Question

How does a spin-rotation constant fix the absolute NMR shielding in a linear molecule?

For a nucleus K in a linear molecule I have seen the relation

σ_iso ≈ σ_atom − (m_p/(3 m_e g_K)) C/B,

where C is the spin-rotation constant, B the rotational constant and g_K the nuclear g factor. The left side describes the response to an applied magnetic field, while C and B belong to a molecule in zero field. Why are they connected at all? Where do the sign and the factor 1/3 come from, why does the shielding of a free atom appear, and what has to be assumed along the way? Could someone derive it and put in numbers for ¹⁵N in N₂?

Answer

An applied magnetic field and a rotation of the nuclear frame both perturb the electrons through their orbital angular momentum. The same sum over excited states therefore enters the shielding and the spin-rotation constant, and it can be eliminated between them. This elimination gives the Ramsey–Flygare relation, equation (21) below. Your formula follows from it with one further premise about the electron density.

1. Premises and conventions

The units are SI. The elementary charge e is positive, m_e and m_p are the electron and proton masses, α is the fine-structure constant and a₀ the Bohr radius. With κ = μ₀/(4π), define the length

r_e = κe²/m_e = e²/(4πε₀ m_e c²) = α²a₀.   (1)

Premise 1. The nuclei are point charges Z_N e, held rigidly at their equilibrium distances on a straight line, the body-fixed z axis. Their position vectors R_N are measured from the centre of mass. The vector from K to another nucleus is d_N = R_N − R_K, and its length is R_NK.

Premise 2. The electrons obey the nonrelativistic, spin-free Hamiltonian H₀, made of their kinetic energy and the Coulomb interactions, with eigenstates |n⟩ and energies E_n. The ground state |0⟩ is a nondegenerate ¹Σ state, separated from the others by a gap.

Premise 3. The applied field B₀ and the angular velocity ω of the molecule are weak perturbations. The electrons follow their ground state adiabatically, and the magnetic field at K is calculated to first order in each, with no cross term between them.

Premise 4. Nucleus K carries the point magnetic moment

μ = g_K (eħ/(2m_p)) I,   (2)

where I is the spin in units of ħ and g_K includes its sign. The moment has the energy −μ·(magnetic field in the instantaneous rest frame of K). This energy is kept to first order in μ and in the particle velocities.

The shielding tensor σ is defined through the field b that the molecule induces at K:

b = −σB₀, so that the energy is −μ·(1 − σ)B₀.   (3)

A bare nucleus has σ = 0, and this zero is what makes the scale absolute. The average over all orientations is σ_iso = (σ_xx + σ_yy + σ_zz)/3.

The constants B and C are frequencies, defined by the zero-field Hamiltonian

H = hB J² + hC I·J,   (4)

with J the rotational angular momentum in units of ħ. The plus sign in front of C is part of the definition. The rotational constant B is distinct from the applied field B₀.

2. The field at the nucleus

Take a charge q at displacement x from K, moving with velocity v. By the Biot–Savart law it produces at K the magnetic field κq (x × v)/|x|³, and by Coulomb's law the electric field E = −qx/(4πε₀|x|³). If K itself moves with velocity V_K, the transformation to its rest frame adds −V_K × E/c² = −κq (x × V_K)/|x|³. The charge therefore contributes

κq x × (v − V_K)/|x|³.

Label the electrons by a, with positions r_a, momenta p_a and velocities v_a, and let s_a = r_a − R_K be their positions relative to K. Summing over the electrons and the other nuclei gives

b = −κe ∑_a s_a × (v_a − V_K)/|s_a|³ + κe ∑_N Z_N d_N × (V_N − V_K)/R_NK³.   (5)

Here and below, a sum over N leaves out K unless the text says otherwise.

Electron spins do not appear in (5). Their Zeeman term is proportional to the total spin, which annihilates a singlet, and the remaining perturbations are spin-free. The state thus stays a singlet, whose spin density vanishes everywhere.

The Thomas precession of the nuclear spin is proportional to the vector product of the acceleration and the velocity of K. In steady rigid rotation the acceleration is of second order in ω and the velocity of first order. The product is of third order and drops out under Premise 3.

3. First-order response and a sum rule

Define five vector operators, each summed over the electrons:

L = ∑_a s_a × p_a,
Λ = ∑_a (s_a × p_a)/|s_a|³,
P = ∑_a p_a,
X = ∑_a s_a,
G = ∑_a s_a/|s_a|³.

L is the orbital angular momentum about K. The operator Λ is Hermitian, because s_a × p_a commutes with |s_a|. Angle brackets without state labels denote an expectation value in |0⟩. Time reversal changes the sign of Λ and leaves the nondegenerate ground state unchanged up to a phase, so ⟨Λ⟩ = 0.

A weak perturbation W changes the ground state into

|0⟩ − ∑_n |n⟩⟨n|W|0⟩/(E_n − E_0),

where the sum runs over all excited states, the continuum included. The expectation value of a Hermitian operator A then changes by

δ⟨A⟩ = −S(A, W),
S(A, W) = ∑_n [⟨0|A|n⟩⟨n|W|0⟩ + ⟨0|W|n⟩⟨n|A|0⟩]/(E_n − E_0).   (6)

For W proportional to P this sum can be done in closed form. Let j, k, l be Cartesian indexes. The potential energy in H₀ commutes with X, so P_k = (i m_e/ħ)[H₀, X_k], and

⟨n|P_k|0⟩ = (i m_e/ħ)(E_n − E_0)⟨n|X_k|0⟩,
⟨0|P_k|n⟩ = −(i m_e/ħ)(E_n − E_0)⟨0|X_k|n⟩.

The energy differences cancel the denominators in (6). The term n = 0 can now be added to the sum, since its two parts cancel each other. Completeness of the states then gives

S(Λ_j, P_k) = (i m_e/ħ)⟨[Λ_j, X_k]⟩.

The angular momentum commutator [(s × p)_j, s_k] = iħ ε_jkl s_l, with a sum over l, implies [Λ_j, X_k] = iħ ε_jkl G_l. Hence S(Λ_j, P_k) = −m_e ε_jkl ⟨G_l⟩. For any constant vector u this reads

S(Λ, u·P) = −m_e u × ⟨G⟩.   (7)

4. The molecule at rest in an applied field

Set all nuclear velocities to zero and choose the vector potential ½ B₀ × s, which puts the gauge origin at K. The velocity of an electron, whose charge is −e, becomes

v_a = [p_a + (e/2) B₀ × s_a]/m_e.

Insert this in the kinetic energy ½ m_e v_a² and use (B₀ × s)·p = B₀·(s × p). The term linear in B₀ is

W = (e/(2m_e)) B₀·L.   (8)

The same velocity, inserted in (5), gives the field operator

b = −(κe/m_e) Λ − (r_e/2) ∑_a s_a × (B₀ × s_a)/|s_a|³.   (9)

The second term already contains B₀, so it is averaged over the unperturbed state. With s × (B₀ × s) = |s|²B₀ − s(s·B₀), comparison with (3) gives the diamagnetic tensor

σᵈ_jk = (r_e/2) ⟨∑_a (|s_a|² δ_jk − s_aj s_ak)/|s_a|³⟩.

The numerator has the trace 3|s_a|² − |s_a|² = 2|s_a|². The isotropic part is therefore

σ_dia = (r_e/3) ⟨∑_a 1/|s_a|⟩.   (10)

The first term of (9) has zero average in |0⟩ and contributes through the change of the state. By (6) and (8),

δ⟨Λ_j⟩ = −(e/(2m_e)) ∑_k S(Λ_j, L_k) B₀k.

Multiplying by −κe/m_e and comparing with (3) gives the paramagnetic tensor

σᵖ_jk = −(r_e/(2m_e)) S(Λ_j, L_k).   (11)

Symmetry reduces this tensor to one number. Both Λ and L are axial vectors, and H₀ is unchanged by reflection in the xz plane and in the yz plane. Each off-diagonal element changes sign under at least one of these reflections and so vanishes. A rotation by a right angle about z makes the xx and yy elements equal; call their common value S⊥ = S(Λ_x, L_x). Since K lies on the axis and the ground state is a Σ state, L_z|0⟩ = 0, and the zz element vanishes. Thus

σᵖ_xx = σᵖ_yy = σᵖ⊥ = −(r_e/(2m_e)) S⊥,   σᵖ_zz = 0,   (12)

and the isotropic shielding is

σ_iso = σ_dia + (2/3) σᵖ⊥.   (13)

By (10), σ_dia is fixed by the ground-state density. All dependence on excited states is contained in S⊥.

5. The rotating molecule in zero field

Now set B₀ = 0 and let the nuclei rotate about the centre of mass with an angular velocity ω perpendicular to z. Their velocities are V_N = ω × R_N.

For the nuclear term of (5), V_N − V_K = ω × d_N. Since d_N is perpendicular to ω, we have d_N × (ω × d_N) = R_NK² ω. The other nuclei therefore produce the field

b_nuc = κeU ω = (m_e/e) r_e U ω,   where U = ∑_N Z_N/R_NK.   (14)

The electrons move in the potential of the turning nuclei. Let L_cm = ∑_a r_a × p_a be their angular momentum about the centre of mass, and let T = exp(−iτ ω·L_cm/ħ) be the rotation reached at time τ. Their Hamiltonian is T H₀ T⁻¹. Substituting ψ = Tφ in the time-dependent Schrödinger equation gives

iħ ∂φ/∂τ = (H₀ − ω·L_cm) φ.

In the body-fixed frame the rotation is thus the static perturbation −ω·L_cm. The operator T rotates the momenta without shifting them, so p_a/m_e is still the laboratory velocity, now resolved along the body axes.

The shielding was expressed through the angular momentum about K. To bring in that operator, write r_a = s_a + R_K, so that L_cm = L + R_K × P. With ω·(R_K × P) = (ω × R_K)·P = V_K·P, the perturbation becomes

W = −ω·L − V_K·P.   (15)

The electronic term of (5) is the operator

b_el = −(κe/m_e) Λ + κe G × V_K.

Its second part is already of first order in ω and is averaged over |0⟩. For the first part, apply (6) to the perturbation (15). The term with L gives S⊥ω, because ω is perpendicular to the axis, and the term with P is given by the sum rule (7):

δ⟨Λ⟩ = S⊥ω − m_e V_K × ⟨G⟩ = S⊥ω + m_e ⟨G⟩ × V_K.

The average field of the electrons is then

⟨b_el⟩ = −(κe/m_e) S⊥ω − κe ⟨G⟩ × V_K + κe ⟨G⟩ × V_K.

The two terms containing V_K cancel, and with them goes all reference to the centre of mass. What remains contains the same S⊥ as the shielding with gauge origin K. Equation (12) gives S⊥ = −2m_e σᵖ⊥/r_e, and (1) gives κe/r_e = m_e/e, so

⟨b_el⟩ = (2m_e/e) σᵖ⊥ ω.   (16)

This is the connection you asked about. The term −ω·L in (15) equals the perturbation (8) for a field B₀ = −2m_e ω/e, and (16) is −σᵖ⊥ times that field. No diamagnetic term appears in (16), because the electron velocity in zero field contains no vector potential.

Adding (14) and (16), the total field at K is

b = βω,   with β = (2m_e/e) [σᵖ⊥ + (r_e/2) U].   (17)

It points along ω, so it is constant in the laboratory frame as well as in the body frame.

6. From the field to the constant C

The field (17) is given in terms of ω, whereas (4) is written in terms of J. The magnetic coupling is linear in the velocities and enters the Lagrangian of the rotor as +μ·b:

ℒ = ½ Θω² + β μ·ω.

Here Θ is the moment of inertia, defined to include whatever the electrons add to the term quadratic in ω. Let μ⊥ be the part of μ perpendicular to the axis. The angular momentum conjugate to the rotation is

ħJ = ∂ℒ/∂ω = Θω + βμ⊥,

and the Hamiltonian is

H = ħJ·ω − ℒ = (ħJ − βμ⊥)²/(2Θ).

J is perpendicular to the axis, so μ⊥·J = μ·J. To first order in μ,

H = ħ²J²/(2Θ) − (βħ/Θ) μ·J.   (18)

Comparison of the first term with (4) gives hB = ħ²/(2Θ), that is, B = ħ/(4πΘ) and ħ/Θ = 2hB/ħ. With the moment (2), the second term becomes

−β (2hB/ħ) g_K (eħ/(2m_p)) I·J = −hB g_K (eβ/m_p) I·J.

Hence C = −B g_K eβ/m_p, and inserting β from (17) gives

C = −2 (m_e/m_p) g_K B [σᵖ⊥ + (r_e/2) U].   (19)

The first term in the bracket is the electronic part of C and the second is the nuclear part. Neither term contains a nuclear mass or a g factor. The ratio C/(g_K B) at a given site is therefore the same for all isotopic forms of a molecule that share the same internuclear distances.

7. The Ramsey–Flygare relation

Solve (19) for the paramagnetic shielding:

σᵖ⊥ = −(m_p/(2 m_e g_K)) C/B − (r_e/2) U.   (20)

Insert this in (13) and use r_e = α²a₀:

σ_iso = σ_dia − (α²/3) ∑_N Z_N a₀/R_NK − (m_p/(3 m_e g_K)) C/B.   (21)

This holds under Premises 1 to 4, with σ_dia evaluated for the gauge origin at K. If the distances are given in bohr, the factor a₀ is dropped. The sum over excited states has been replaced by C/B, and the rest is a ground-state average and the geometry.

The factor 1/3 in the last term is the product of two factors. One is the 1/2 in (20). The other is the 2/3 in (13), which arises because two of the three principal directions carry a paramagnetic term.

The sign is tied to the definition (4). If the coupling is written as −hC′ I·J, then C′ = −C, and the last term of (21) becomes +(m_p/(3 m_e g_K)) C′/B. In either convention g_K keeps its own sign.

8. Why the free atom appears

Write the electron number density of the molecule as a sum of spherically averaged densities of neutral free atoms, one centred on each nucleus including K, plus a remainder δρ. This decomposition defines δρ. Let D_N(t) dt be the number of electrons of atom N at distances between t and t + dt from its nucleus, so that the integral of D_N over all t is Z_N.

The average in (10) is linear in the density, so each piece can be treated separately. The atom centred on K contributes

σ_atom = (r_e/3) ∫ D_K(t) dt/t,   (22)

integrated over all t. This diamagnetic shielding of the spherical free atom is the meaning of σ_atom throughout.

For another atom N, use Newton's shell theorem. The average of 1/|s| over a sphere of radius t centred on N is 1/R_NK for t < R_NK and 1/t for t > R_NK. Give every shell the value 1/R_NK and then correct for the outer shells. Atom N then contributes Z_N/R_NK − η_N to the average in (10), where

η_N = ∫ D_N(t) (1/R_NK − 1/t) dt, from t = R_NK to ∞.   (23)

The bracket lies between 0 and 1/R_NK. So η_N is non-negative and is at most the number of electrons of atom N lying beyond R_NK, divided by R_NK.

Collecting the pieces gives

σ_dia = σ_atom + (r_e/3) U + Δ,
Δ = (r_e/3) [∫ δρ d³s/|s| − ∑_N η_N].   (24)

The term (r_e/3)U comes from the electrons of the neighbouring atoms. In (21) it cancels the term of equal size and opposite sign that comes from their nuclei, leaving

σ_iso = σ_atom − (m_p/(3 m_e g_K)) C/B + Δ.   (25)

Equation (25) needs no premise beyond those of (21). Your formula requires one more.

Premise 5. The remainder Δ is set to zero. Then

σ_iso ≈ σ_atom − (m_p/(3 m_e g_K)) C/B.   (26)

The content of Premise 5 is electrostatic. The potential at K due to all the other charges of the molecule is

Φ = (e/(4πε₀)) [U − ⟨∑_a 1/|s_a|⟩].

By (1) and (10), σ_dia − (r_e/3)U = −eΦ/(3m_e c²). For the free atom U is absent, and the same step gives σ_atom = −eΦ_atom/(3m_e c²). Subtracting the two and comparing with (24),

Δ = −e (Φ − Φ_atom)/(3m_e c²).   (27)

Premise 5 thus states that the electrostatic potential at the nucleus is the same in the molecule as in the free atom. A difference of 1 V between the two potentials puts an error of 0.652 parts per million (ppm) into (26).

9. A limiting case that checks the signs

Consider a rigid row of neutral, spherical, closed-shell atoms that neither overlap nor interact. The response (6) is then a sum of atomic responses. The atom containing K contributes nothing to S⊥, because its angular momentum about K annihilates its ground state.

For the electrons of another atom N, the angular momentum about K is their angular momentum about N plus d_N × P, with P now restricted to that atom. The first part annihilates the ground state. For a unit vector w perpendicular to the axis, the second part gives w·(d_N × P) = (w × d_N)·P, to which the sum rule (7) applies. By Gauss's law these electrons have ⟨G⟩ = Z_N d_N/R_NK³, so

S(Λ, w·L) = −m_e Z_N (w × d_N) × d_N/R_NK³ = m_e (Z_N/R_NK) w.

Summing over the atoms gives S⊥ = m_e U, and (12) gives σᵖ⊥ = −(r_e/2)U. The bracket in (19) vanishes, so C = 0: the fields of each moving neighbour's nucleus and electrons cancel at K. Here δρ and all η_N vanish too, so Δ = 0 and (25) returns σ_iso = σ_atom. The term in C/B therefore measures how far the paramagnetic shielding departs from its value for such a row of separate atoms.

10. Numerical illustration: a model of ¹⁵N in N₂

Take two atoms with Z = 7 and mass M = 15 amu each. The two sites are equivalent, so both have the same C and the same shielding. The following are assumed parameters of the model, and the results are the model's:

• an assumed bond length R = 1.10 Å, which is 2.079 a₀;
• an assumed nuclear g factor g_K = −0.57;
• an assumed spin-rotation constant C = −20 kHz, in the convention (4).

Treating the atoms as point masses gives Θ = MR²/2, and so

B = ħ/(2πMR²) = 55.69 GHz,   C/B = −3.591 × 10⁻⁷.

C and g_K have the same sign, so the spin-rotation term lowers the shielding:

−(m_p/(3 m_e g_K)) C/B = -385.6 ppm.

The nuclear sum has one term, U = 7/R. With α²/3 = 17.75 ppm,

(r_e/3) U = 59.8 ppm.

For the free atom, assume two electrons in a shell ν = 1 and five in a shell ν = 2. Each electron has the normalised radial distribution

(2ζ_ν)^(2ν+1) t^(2ν) exp(−2ζ_ν t)/(2ν)!,

with the assumed exponents ζ₁ = 6.7/a₀ and ζ₂ = 1.95/a₀. The mean of 1/t over this distribution is ζ_ν/ν. Equation (22) then gives

σ_atom = (r_e/3)(2ζ₁ + 5ζ₂/2) = 324.4 ppm.

The short formula (26) is the sum of this value and the spin-rotation term:

σ_iso ≈ -61.2 ppm.

To evaluate (21), the model needs a molecular density. Assume it to be the sum of the two atomic densities, so that δρ = 0. With x₁ = ζ₁R and x₂ = ζ₂R, repeated integration by parts in (23) gives

η = [2 exp(−2x₁)(1 + x₁) + 5 exp(−2x₂)(1 + 3x₂/2 + x₂² + x₂³/3)]/R.

Equation (24) then yields Δ = -0.59 ppm and

σ_dia = 383.6 ppm.

From (20), the paramagnetic shielding is

σᵖ⊥ = -668.1 ppm,   (2/3) σᵖ⊥ = -445.4 ppm.

By (19), this corresponds to an electronic part of C equal to -23.10 kHz, against a nuclear part of 3.10 kHz. Equation (21) is linear in C, so a change of 1 kHz in the assumed constant would move σ_iso by 19.3 ppm, more than the magnitude of Δ in this model.

The step from (24) to the short formula (26) removes two terms: (r_e/3)U cancels exactly, and Δ is dropped by Premise 5. The figure shows their magnitudes against the bond length R, with δρ = 0 and the exponents held at ζ₁ = 6.7/a₀ and ζ₂ = 1.95/a₀. The cancelled term falls only as 1/R, whereas |Δ|, which here comes solely from the neighbour's electrons lying beyond R, falls almost exponentially and is 0.98% of the cancelled term at the assumed R = 1.10 Å.

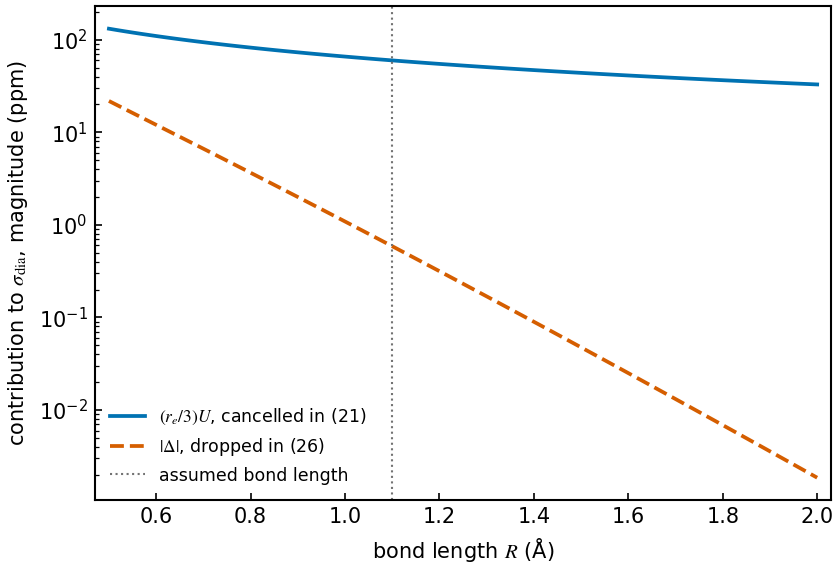

Adding the diamagnetic and paramagnetic parts gives the result of (21):

σ_iso = -61.8 ppm.

It differs from the short formula by Δ. The paramagnetic part outweighs the diamagnetic part, so the absolute shielding of ¹⁵N in this model of N₂ is negative: averaged over orientations, the field at the nucleus exceeds the applied field by 61.8 ppm.